Question: Does drain disturb in a NOR column add up pulse by pulse?

I have a NOR flash sector with 512 rows. The cells of one column share a bit line, which connects all their drains. When one of them is programmed, a pulse of 5 × 10⁻⁶ s raises the whole bit line, so every other cell in the column gets the drain voltage too, with its control gate at 0 V. A cell that already holds electrons can then lose some of them by Fowler-Nordheim tunnelling from the floating gate to the drain overlap.

The cell that was programmed first sits through 511 such pulses. Can I take its threshold loss from one pulse and multiply by 511? If not, what is the loss, and where does a logarithm come in?

Answer

Multiplying overestimates the loss. Each electron that leaves the floating gate lowers the oxide field, and the lower field reduces the current in the rest of the pulse and in all later pulses. For n rows and pulses of length t_p, the field after the last pulse is

   F = B / ln[ exp(B/F₀) + S A B (n−1) t_p / (C_T t_ox) ],

and the threshold has fallen by

   D = t_ox (F₀ − F) / α_G.

The derivation below defines every symbol and shows how the logarithm arises.

PREMISES AND CONVENTIONS

Voltages are measured from the grounded source and body. Q is the charge on the floating gate, negative when it stores electrons. F is the field in the oxide between drain and floating gate, counted positive when it points from the drain to the floating gate. Such a field drives electrons from the floating gate to the drain.

(a) The floating gate is a conductor with constant capacitances to its surroundings. Their sum is C_T. The control gate contributes the fraction α_G of C_T and the drain the fraction α_D.

(b) Tunnelling takes place through an overlap of area S, where the oxide has uniform thickness t_ox and the field is uniform. Floating gate and drain have equal work functions, and no voltage drops inside either of them. The oxide contains no charge.

(c) The current density obeys the Fowler-Nordheim law J = A F² exp(−B/F), with constant A and B. This law belongs to a triangular barrier: the electron enters the conduction band of the oxide before it reaches the drain. With a barrier height Φ and the elementary charge e, this requires e F t_ox > Φ.

(d) No other current reaches the floating gate, and no charge moves between pulses.

(e) Each of the n cells in the column is programmed once, by one rectangular pulse of length t_p. The bit line has the same voltage V_D at every row and in every pulse. A cell's own programming pulse leaves it with the charge Q₀, whatever happened to it before.

By (e), the first cell to be programmed receives n−1 disturb pulses afterwards. The cell programmed in place k receives n−k. The first cell is therefore the worst case, and the derivation follows it.

STEP 1: FROM CHARGE TO FIELD

The charge on the floating gate is the sum over its capacitances of capacitance times voltage difference. Solving that sum for the floating-gate potential gives

   V_FG = α_G V_G + α_D V_D + Q/C_T.          (1)

Source and body are at 0 V and add nothing. During a disturb pulse the control gate is also at 0 V, so V_FG = α_D V_D + Q/C_T. By premise (b), the whole difference V_D − V_FG lies across the oxide:

   t_ox F = (1 − α_D) V_D − Q/C_T.          (2)

Stored electrons make Q negative, so they add to the field that the drain voltage produces. At the start of the first disturb pulse Q = Q₀, and equation (2) gives the initial field F₀.

At fixed V_D, equation (2) ties F to Q one to one. A change dQ changes the field by

   dF = − dQ / (C_T t_ox).          (3)

STEP 2: THE RATE EQUATION

Electrons leaving the floating gate make Q less negative. The rate of change of Q is therefore positive and equals the magnitude of the tunnelling current:

   dQ/dt = I(F) = S A F² exp(−B/F).          (4)

Here t counts the time during which the bit line is high. Inserting (4) into (3) gives a closed equation for the field:

   dF/dt = − [S A / (C_T t_ox)] F² exp(−B/F).          (5)

The minus sign expresses the feedback: tunnelling lowers the field that drives it.

STEP 3: INTEGRATION

Take the exponent itself as the new variable, u = B/F. Then du/dt = −(B/F²) dF/dt. The factor F² in (5) cancels, and the two minus signs combine to a plus:

   du/dt = κ exp(−u),   with   κ = S A B / (C_T t_ox).          (6)

The constant κ is a rate, in 1/s. Multiplying by exp(u) turns the left side into a total derivative:

   d/dt exp(u) = κ.          (7)

So exp(B/F) grows linearly in time while the bit line is high. With u₀ = B/F₀ at t = 0,

   exp(B/F) = exp(B/F₀) + κ t.          (8)

Taking the logarithm and solving for F yields

   F(t) = B / ln[ exp(B/F₀) + κ t ].          (9)

No approximation entered between (5) and (9). The prefactor F² of the Fowler-Nordheim law is what makes the substitution close, because it cancels against the derivative of 1/F.

STEP 4: FROM ONE LONG PULSE TO MANY SHORT ONES

Between pulses the bit line is low and the oxide field differs from F. By premise (d), however, Q stays where the last pulse left it. When the bit line returns to the same V_D, equation (2) returns the same F. Each pulse therefore starts at the field with which the previous one ended.

Equation (8) applied to one pulse says that exp(B/F) increases by κ t_p. This increment does not depend on the field at which the pulse starts. After N pulses the total increment is N κ t_p, so

   exp(B/F_N) = exp(B/F₀) + N κ t_p.          (10)

N short pulses thus act like one pulse of length N t_p. If the pulses had different lengths at the same V_D, the same addition would give the sum of their lengths in place of N t_p.

For the first cell N = n−1. Writing out κ gives the field stated at the top:

   F = B / ln[ exp(B/F₀) + S A B (n−1) t_p / (C_T t_ox) ].          (11)

What accumulates in equal steps is exp(B/F), whereas the charge and the threshold change in unequal steps.

STEP 5: FROM FIELD TO THRESHOLD

Let the cell be read at a fixed drain voltage V_r. Its threshold V_T is the control-gate voltage at which the floating gate reaches a fixed potential V*, the one at which the transistor carries the chosen read current. Equation (1) then reads

   α_G V_T + α_D V_r + Q/C_T = V*.          (12)

V*, V_r and the coupling fractions are the same before and after the disturb. Subtracting the two conditions gives

   V_T(before) − V_T(after) = (Q − Q₀) / (α_G C_T).          (13)

Integrating (3) from the initial to the final state gives Q − Q₀ = C_T t_ox (F₀ − F). The threshold loss is therefore

   D = t_ox (F₀ − F) / α_G.          (14)

D is positive because F < F₀, so the threshold falls. The division by α_G appears because a volt on the control gate moves the floating gate by α_G volts, so the control gate has to move farther than the floating-gate potential did.

STEP 6: THE LOGARITHM

Define a characteristic time

   τ = exp(B/F₀) / κ = C_T t_ox exp(B/F₀) / (S A B).          (15)

Dividing (8) by exp(B/F₀) and taking the logarithm gives

   B/F − B/F₀ = ln(1 + t/τ).          (16)

The left side equals B (F₀ − F)/(F₀ F). Solving for F₀ − F and inserting it into (14) produces

   D = [ t_ox F₀ F / (α_G B) ] ln(1 + t/τ).          (17)

This is the same result as (11) and (14), written so that the logarithm stands in front. Since F itself depends on t, the prefactor is not a constant. Replacing F by F₀ in it gives the pure logarithmic law

   D_log = [ t_ox F₀² / (α_G B) ] ln(1 + t/τ).          (18)

The ratio of the two is D/D_log = F/F₀. The pure law therefore overestimates the loss, and the relative field drop tells by how much.

The time τ has a direct meaning. Using (4) at the initial field, (15) can be written as τ = C_T t_ox F₀² / (B I(F₀)). If the initial current continued unchanged for a time τ, the field would fall by F₀²/B. To first order, that drop raises the exponent B/F by 1. So τ is the time scale on which the feedback cuts the current by a factor of order exp(1).

Two regimes follow from (17):

• For t ≪ τ, ln(1 + t/τ) tends to t/τ and F tends to F₀. The loss becomes D ≈ I(F₀) t / (α_G C_T), proportional to the number of pulses.

• For t ≫ τ, ln(1 + t/τ) tends to ln(t/τ). Differentiating (14) with (9) gives

   t dD/dt = [ t_ox F² / (α_G B) ] · t/(t + τ),          (19)

and the last factor tends to 1. Equal factors in time then give nearly equal losses, as long as F changes little from one factor to the next.

STEP 7: WHY MULTIPLYING ONE PULSE OVERESTIMATES

From (13) and (4), dD/dt = I(F)/(α_G C_T). The current rises with field, because d(ln I)/dF = 2/F + B/F² is positive. The field falls with time, so the slope dD/dt falls too. Every pulse after the first therefore removes less charge than the first did, and for N > 1 the loss after N pulses is smaller than N times the loss after one pulse.

The same feedback draws different cells together. Differentiating (9) with respect to the initial field at fixed t gives

   ∂F/∂F₀ = (F/F₀)² exp(B/F₀ − B/F) = I(F)/I(F₀) < 1.          (20)

By (2) and (12), V_T equals t_ox F/α_G plus a constant. A small initial threshold difference between two otherwise equal cells with the same number of disturb pulses therefore shrinks by the ratio of final to initial current.

Cells with different places in the programming order behave in the opposite way. They start from the same Q₀ but receive different numbers of pulses. The last cell loses nothing and the first loses D, so programming the column spreads its thresholds over a width D.

STEP 8: TURNING THE RESULT AROUND

Suppose a loss D_a is allowed, with D_a < t_ox F₀/α_G. By (14), the field may then fall to F_a = F₀ − α_G D_a/t_ox. Setting F = F_a and t = N t_p in (16) gives the allowed number of pulses:

   N_a = (τ/t_p) [ exp(B/F_a − B/F₀) − 1 ].          (21)

The largest whole number not above N_a is the number of disturb pulses the first cell can take. The column may have one row more than that, because the first cell's own programming pulse is not a disturb pulse.

The drain voltage enters through F₀. At fixed Q₀, equation (2) gives dF₀/dV_D = (1 − α_D)/t_ox, and (15) then gives

   d(ln τ)/dV_D = − B (1 − α_D) / (t_ox F₀²).          (22)

To first order, τ changes by a factor exp(1) when V_D changes by t_ox F₀² / [B (1 − α_D)].

NUMBERS FOR YOUR SECTOR

Your question fixes n = 512 and t_p = 5 × 10⁻⁶ s. Everything else here is an assumed parameter of a model cell, so the results belong to that model:

• drain voltage V_D = 5 V
• coupling fractions α_G = 0.6 and α_D = 0.05
• stored charge given by −Q₀/C_T = 3 V
• total capacitance C_T = 10⁻¹⁵ farad
• oxide thickness t_ox = 8 nm
• overlap area S = 10⁻¹⁴ m²
• tunnelling constants A = 10⁻⁶ ampere per volt squared and B = 2.4 × 10¹⁰ V/m
• barrier height Φ/e = 3.2 V

Equation (2) gives an initial oxide voltage of 7.75 V and F₀ = 9.69 × 10⁸ V/m, so B/F₀ = 24.8. From (6), κ = 3.00 × 10¹³ per second, and from (15), τ = 0.00192 s.

The first cell is disturbed for a total of (n−1) t_p = 0.00255 s. This exceeds τ, so the feedback matters. Equation (11) gives

   F = 9.37 × 10⁸ V/m,

and (14) gives the threshold loss

   D = 0.427 V.

The floating gate has lost 1600 electrons. The final oxide voltage is 7.49 V, still above Φ/e. Because the field falls throughout, the condition in premise (c) holds during all the pulses.

The loss builds up as follows:

   after 1 pulse: 0.00136 V
   after 64 pulses: 0.0801 V
   after 256 pulses: 0.261 V
   after 511 pulses: 0.427 V

Multiplying the first entry by 511 would give 0.695 V, which is 1.63 times the loss from (14). The pure logarithmic law (18) gives 0.442 V, and the ratio D/D_log = F/F₀ is 0.967. By the end, the tunnelling current during a pulse has fallen to 0.401 of its initial value.

N, the number of disturb pulses, is varied from 0 to 511 in the plot of the first cell's threshold loss, with V_D = 5 V, t_p = 5 × 10⁻⁶ s and the other cell parameters held at the values listed above. The loss D from (14) starts out along the straight line obtained by multiplying the first pulse's loss, then bends below it, and the gap widens with every further pulse.

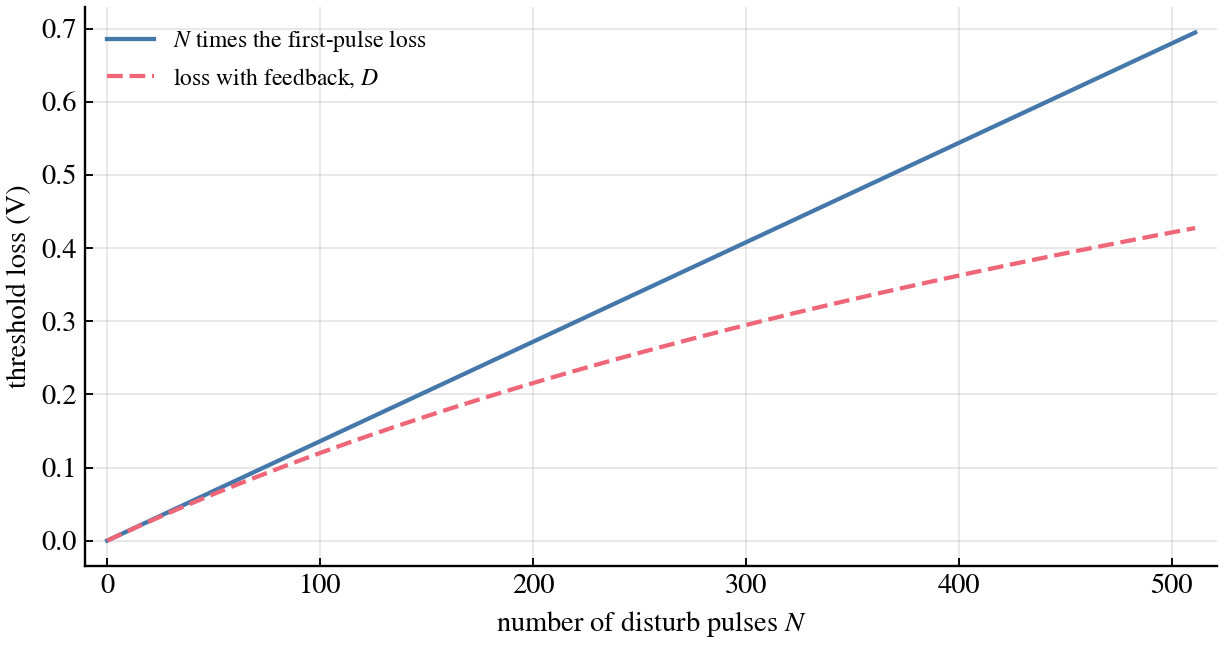

If the allowed loss is assumed to be D_a = 0.2 V, equation (21) permits 182 disturb pulses, hence a column of 183 rows at these voltages. That is fewer than your 512. By (22), τ changes by a factor exp(1), to first order, for a change of 0.329 V in the drain voltage.